# Direction-dependent tunnelling between the bands of a Rice–Mele chain

## Problem

A model one-dimensional semiconductor channel is described as a Rice–Mele chain. Each cell of length $a$ holds a site A at $x=na$ and a site B at $x=na+a/2$. Site energies are $+m$ on A and $-m$ on B. The hopping amplitude is $t_1$ from a site A to the site B on its right, and $t_2$ to the site B on its left. A uniform force $F$ acts on the electrons along $x$; an electric field $\mathcal E$ gives $F=-e\mathcal E$, with $e>0$.

All chain parameters are assumed values of the model:

| Quantity | Assumed value |
|---|---|
| $t_1$ | 0.5 eV |
| $t_2$ | 0.3 eV |
| $m$ | 0.2 eV |
| $a$ | 1 nm |

The field magnitude is $|\mathcal E|=$ 0.1 V/nm. An electron starts in the lower band and is driven once through the zone edge $ka=\pi$.

Use the zone-edge model defined in step 2 and find:

1. the tunnelling probabilities $P_+$ for $F>0$ and $P_-$ for $F<0$;
2. the dynamical rate $\Gamma_d$ and the geometric exponent $\Gamma_g$ in $P\simeq e^{-\Gamma_d/\varepsilon}e^{\Gamma_g}$, where $\varepsilon$ is the sweep rate;
3. the change of $P_-/P_+$ when the field is halved or doubled;
4. the site energy $m$ for which the leading-order ratio $P_-/P_+$ equals 1.5, with the other data unchanged.

## Solution

### Step 1: the Hamiltonian at the zone edge

Use Bloch states whose phases contain the true site positions, $e^{ikx}$. The Hamiltonian in the basis (A, B) is then

$$
h(k)=\begin{pmatrix} m & f\\ f^* & -m\end{pmatrix},\qquad
f=t_1e^{ika/2}+t_2e^{-ika/2}.
$$

The force adds the potential $-Fx$. The substitution $\psi=e^{iFxt/\hbar}\chi$ removes this potential and multiplies each hopping by a phase proportional to the distance between its sites. The result is $h(k)$ with a moving wavenumber, $\hbar\,dk/dt=F$.

Measure $k$ from the zone edge through the dimensionless angle $\theta$, with $ka/2=\pi/2+\theta$. Define $T=t_1+t_2$ and $D=t_1-t_2$. Then

$$
f=-T\sin\theta+iD\cos\theta,
$$

$$
h=-T\sin\theta\,\sigma_x-D\cos\theta\,\sigma_y+m\,\sigma_z .
$$

Now rename the Pauli matrices: $\sigma_x'=\sigma_z$, $\sigma_y'=\sigma_y$, $\sigma_z'=-\sigma_x$. They satisfy $\sigma_x'\sigma_y'=i\sigma_z'$, so this is a proper rotation, which a change of basis carries out. In the new basis

$$
h=Z\sigma_z'+m\,\sigma_x'-D\cos\theta\,\sigma_y',\qquad Z=T\sin\theta .
$$

The part perpendicular to $\sigma_z'$ is a complex coupling with phase

$$
\varphi=\arg(m-iD\cos\theta).
$$

The phase is even in $\theta$. Its expansion is

$$
\varphi=\varphi_0+B\theta^2+\dots,\qquad
B=\frac{mD}{2\Delta^2},\qquad \Delta=\sqrt{m^2+D^2}.
$$

The constant $\varphi_0$ is removed by a constant choice of basis phases.

### Step 2: the zone-edge model

The model keeps $Z$ to first order in $\theta$, keeps $\varphi$ to second order, and fixes the coupling magnitude at its zone-edge value $\Delta$. The passage extends over all times. The squared coupling magnitude of the chain is $m^2+D^2\cos^2\theta$, so its variation is also of second order in $\theta$. Fixing it is therefore a premise of the model, and the probabilities below belong to this model.

Let $s=\operatorname{sgn}F$. Define a scaled time that increases in both directions of the sweep:

$$
\tau=\varepsilon t=s\theta,\qquad \varepsilon=\frac{|F|a}{2\hbar}.
$$

Drop the primes on the Pauli matrices. The Schrödinger equation becomes

$$
i\hbar\varepsilon\frac{d\psi}{d\tau}=
\begin{pmatrix} A\tau & \Delta e^{-iB\tau^2}\\ \Delta e^{iB\tau^2} & -A\tau\end{pmatrix}\psi,
\qquad A=sT .
$$

This is the twisted Landau–Zener model. Reversing the force changes the sign of $A$ and leaves $B$ unchanged. Here $A$ and $\Delta$ are energies, $B$ and $\tau$ are pure numbers, and $\varepsilon$ is a rate.

### Step 3: remove the twist

Set $\psi=U\chi$ with $U=e^{-iB\tau^2\sigma_z/2}$. This removes the phase of the coupling. The time dependence of $U$ adds

$$
-i\hbar\varepsilon\,U^\dagger\frac{dU}{d\tau}=-\hbar\varepsilon B\tau\,\sigma_z .
$$

The equation for $\chi$ is therefore an untwisted crossing with a changed slope:

$$
i\hbar\varepsilon\frac{d\chi}{d\tau}=(\alpha\tau\,\sigma_z+\Delta\,\sigma_x)\chi,
\qquad \alpha=A-\varepsilon\hbar B .
$$

Because $U$ is diagonal, $|\chi_1|=|\psi_1|$ and $|\chi_2|=|\psi_2|$.

### Step 4: solve the untwisted crossing

Take $\alpha>0$. For $\alpha<0$, exchange the two basis states. Introduce the pure numbers

$$
y=\tau\sqrt{\frac{\alpha}{\hbar\varepsilon}},\qquad
g=\frac{\Delta}{\sqrt{\alpha\hbar\varepsilon}} .
$$

The two components obey $i\chi_1'=y\chi_1+g\chi_2$ and $i\chi_2'=g\chi_1-y\chi_2$, where a prime now means $d/dy$. Eliminating $\chi_2$ gives

$$
\chi_1''+(y^2+g^2+i)\chi_1=0 .
$$

With $\chi_1=e^{-iy^2/2}w$ this becomes

$$
w''-2iy\,w'+g^2w=0,\qquad \chi_2=\frac{i}{g}e^{-iy^2/2}w' .
$$

Let $\nu=ig^2/4$. An even and an odd solution are

$$
w_e={}_1F_1\!\left(\nu;\tfrac12;iy^2\right),\qquad
w_o=y\,{}_1F_1\!\left(\nu+\tfrac12;\tfrac32;iy^2\right).
$$

For $y\to+\infty$ the standard asymptotic form of the confluent hypergeometric function gives

$$
w_e\simeq\sqrt\pi\,e^{i\pi\nu/2}\left[\frac{y^{-2\nu}}{\Gamma(\frac12-\nu)}
+\frac{e^{-i\pi/4}e^{iy^2}y^{2\nu-1}}{\Gamma(\nu)}\right],
$$

$$
w_o\simeq\frac{\sqrt\pi}{2}e^{i\pi\nu/2}\left[\frac{e^{i\pi/4}y^{-2\nu}}{\Gamma(1-\nu)}
+\frac{e^{-i\pi/2}e^{iy^2}y^{2\nu-1}}{\Gamma(\nu+\frac12)}\right].
$$

The first terms determine $|\chi_1|$ at large $|y|$. The second terms decay in $w$, but their derivatives do not, so they determine $|\chi_2|$.

The electron starts in state 1, so $\chi_2\to0$ as $y\to-\infty$. Write $w=w_e+\rho w_o$. At negative $y$ the odd part changes sign, and the second terms cancel if

$$
\rho=2e^{i\pi/4}\frac{\Gamma(\nu+\frac12)}{\Gamma(\nu)} .
$$

Let $r$ be the ratio of the first term of $\rho w_o$ to that of $w_e$ at positive $y$. The reflection formula for the gamma function gives

$$
r=i\,\frac{\Gamma(\frac12+\nu)\Gamma(\frac12-\nu)}{\Gamma(\nu)\Gamma(1-\nu)}
=i\tan\pi\nu=-\tanh\frac{\pi g^2}{4}.
$$

The probability of remaining in state 1 is

$$
P=\left|\frac{1+r}{1-r}\right|^2=e^{-\pi g^2}.
$$

By unitarity, state 2 has the same probability of remaining.

These states have energies $\pm A\tau$ far from the crossing. Each lies in one band before the crossing and in the other band after it. Remaining in the same basis state is thus a change of band, and $P$ is the tunnelling probability. Inserting $g$ and $\alpha$ gives, for $A\neq\varepsilon\hbar B$,

$$
\boxed{P=\exp\!\left[-\frac{\pi\Delta^2}{\varepsilon\hbar\,|A-\varepsilon\hbar B|}\right]}
$$

### Step 5: separate the dynamical and geometric parts

For $\varepsilon\hbar|B|<|A|$, expand the exponent in $\varepsilon$:

$$
\ln P=-\frac{\pi\Delta^2}{\varepsilon\hbar|A|}
-\frac{\pi B\Delta^2\operatorname{sgn}A}{A^2}+O(\varepsilon).
$$

Hence

$$
\Gamma_d=\frac{\pi\Delta^2}{\hbar|A|},\qquad
\Gamma_g=-\frac{\pi B\Delta^2\operatorname{sgn}A}{A^2}.
$$

$\Gamma_d$ is a rate, and $\Gamma_g$ is a pure number independent of the sweep rate.

A contour integral shows why $\Gamma_g$ is called geometric. For an untwisted crossing of slope $\alpha$, direct integration gives

$$
\frac{\pi\Delta^2}{|\alpha|}=4\,\mathrm{Im}\int_0^{i\Delta/|\alpha|}\sqrt{\Delta^2+\alpha^2\tau^2}\;d\tau .
$$

Change the slope from $A$ to $A-\varepsilon\hbar B$ and keep the first order. The moving endpoint contributes nothing, because the integrand vanishes there. With $E=\sqrt{\Delta^2+A^2\tau^2}$ and $\tau_c=i\Delta/|A|$, the resulting term in $\ln P$ is

$$
\Gamma_g=2\,\mathrm{Im}\int_0^{\tau_c}\frac{Z}{E}\,\frac{d\varphi}{d\tau}\,d\tau
=2\,\mathrm{Im}\int\cos\vartheta\,d\varphi ,
$$

where $\cos\vartheta=Z/E$. The angles $\vartheta$ and $\varphi$ give the direction of the Hamiltonian vector. The last integral depends on the path of that direction, continued to complex $\tau$, and contains no speed along the path.

For the chain, $A=sT$ and $B\Delta^2=mD/2$, so

$$
\Gamma_g=-s\,\frac{\pi mD}{2T^2}.
$$

The geometric exponent vanishes if $m=0$ or $D=0$. It changes sign when the force, $m$ or $D$ changes sign.

### Step 6: insert the numbers

The energies of the model are

- $T=t_1+t_2=$ 0.800 eV,
- $D=t_1-t_2=$ 0.200 eV,
- $\Delta=\sqrt{m^2+D^2}=$ 0.283 eV, so the gap is $2\Delta=$ 0.566 eV.

The twist coefficient is $B=mD/(2\Delta^2)=$ 0.250.

The sweep enters through the work done by the force over half a cell:

$$
\varepsilon\hbar=\frac{e|\mathcal E|a}{2}.
$$

Its value is 0.0500 eV, which corresponds to $\varepsilon=$ 7.60 × 10¹³ s⁻¹. The slope correction is $\varepsilon\hbar B=$ 0.0125 eV.

**Part 1.** For $F>0$ the effective slope is $|\alpha|=T-\varepsilon\hbar B=$ 0.787 eV. For $F<0$ it is $|\alpha|=T+\varepsilon\hbar B=$ 0.812 eV. The closed formula gives

- $P_+=$ 0.00169,
- $P_-=$ 0.00206.

Their ratio is $P_-/P_+=$ 1.217. Tunnelling is more probable for $F<0$. Since $F=-e\mathcal E$, this is the case of an electric field along $+x$.

The tunnelling probabilities for $F<0$ and $F>0$ are compared with that of the untwisted crossing, $B=0$, as the field magnitude varies at fixed $t_1=$ 0.5 eV, $t_2=$ 0.3 eV, $m=$ 0.2 eV and $a=$ 1 nm. The twist raises the probability for $F<0$ and lowers it for $F>0$, and the difference between the two directions widens as the field grows.

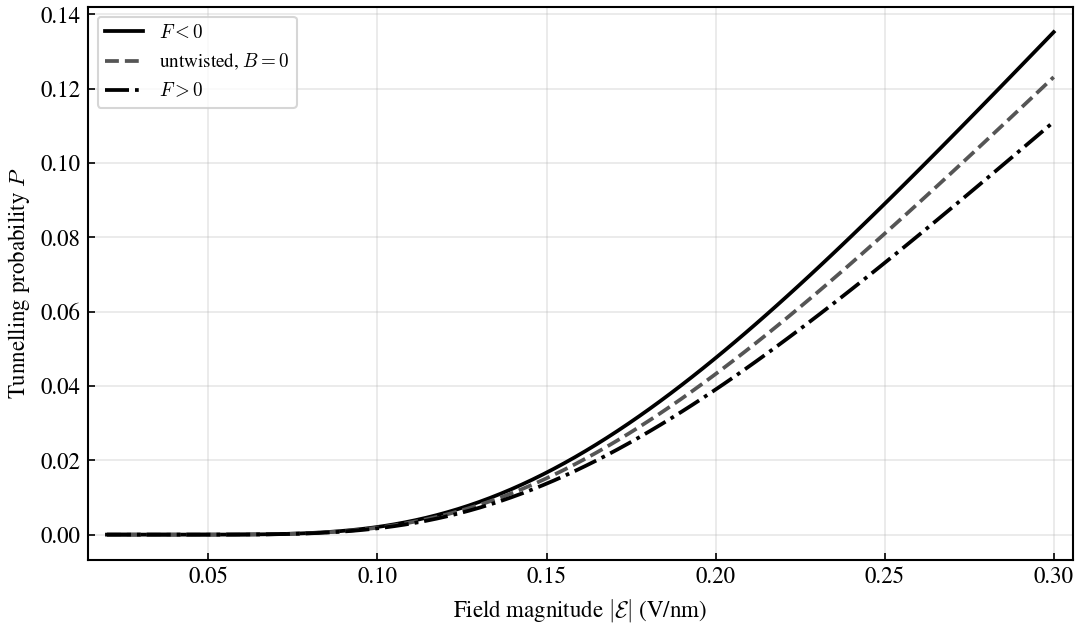

**Part 2.** The dynamical rate is $\Gamma_d=\pi\Delta^2/(\hbar T)=$ 4.77 × 10¹⁴ s⁻¹, so $\Gamma_d/\varepsilon=$ 6.28. The geometric exponent is

- $\Gamma_g=$ −0.0982 for $F>0$,
- $\Gamma_g=$ 0.0982 for $F<0$.

The two-factor form gives $P_+\simeq$ 0.00169 and $P_-\simeq$ 0.00206. Relative to the closed formula, its error is 0.16 percent for $F>0$ and 0.15 percent for $F<0$.

**Part 3.** Subtracting the two closed exponents gives

$$
\ln\frac{P_-}{P_+}
=\frac{\pi\Delta^2}{\varepsilon\hbar}\left(\frac{1}{T-\varepsilon\hbar B}-\frac{1}{T+\varepsilon\hbar B}\right)
=\frac{\pi mD}{T^2}\,\frac{1}{1-(\varepsilon\hbar B/T)^2}.
$$

This form holds for $\varepsilon\hbar|B|<T$. The field enters the ratio at second order. The three fields give

| $\lvert\mathcal E\rvert$ (V/nm) | $\varepsilon\hbar$ (eV) | $P_+$ | $P_-$ | $\ln(P_-/P_+)$ |
|---|---|---|---|---|
| 0.0500 | 0.0250 | 3.16 × 10⁻⁶ | 3.84 × 10⁻⁶ | 0.19636 |
| 0.1 | 0.0500 | 0.00169 | 0.00206 | 0.19640 |
| 0.200 | 0.100 | 0.0390 | 0.0475 | 0.19654 |

The leading-order value is $\pi mD/T^2=$ 0.19635. Between the lowest and highest fields $P_+$ grows by a factor of 1.24 × 10⁴, while the ratio $P_-/P_+$ grows by 0.018 percent.

**Part 4.** At leading order, $\ln(P_-/P_+)=\pi mD/T^2$. Solving for the site energy gives

$$
m=\frac{T^2}{\pi D}\ln\frac{P_-}{P_+}.
$$

For a ratio of 1.5 this requires $m=$ 0.413 eV. At the original field the closed formula then gives a ratio of 1.5001.

The larger site energy also raises $\Delta$ to 0.459 eV and $\Gamma_d/\varepsilon$ to 16.5. The probabilities become $P_+=$ 5.35 × 10⁻⁸ and $P_-=$ 8.03 × 10⁻⁸. The stronger directionality is therefore obtained at a lower tunnelling probability in both directions.

## Result

For the zone-edge model of the chain, with $\varepsilon\hbar=e|\mathcal E|a/2$ and $s=\operatorname{sgn}F$,

$$
P_s=\exp\!\left[-\frac{\pi(m^2+D^2)}{\varepsilon\hbar\,|sT-\varepsilon\hbar B|}\right],
\qquad B=\frac{mD}{2(m^2+D^2)} .
$$

At the stated field, $P_+=$ 0.00169 and $P_-=$ 0.00206. The leading-order ratio $P_-/P_+=e^{\pi mD/T^2}$ is set by the chain parameters and does not depend on the field.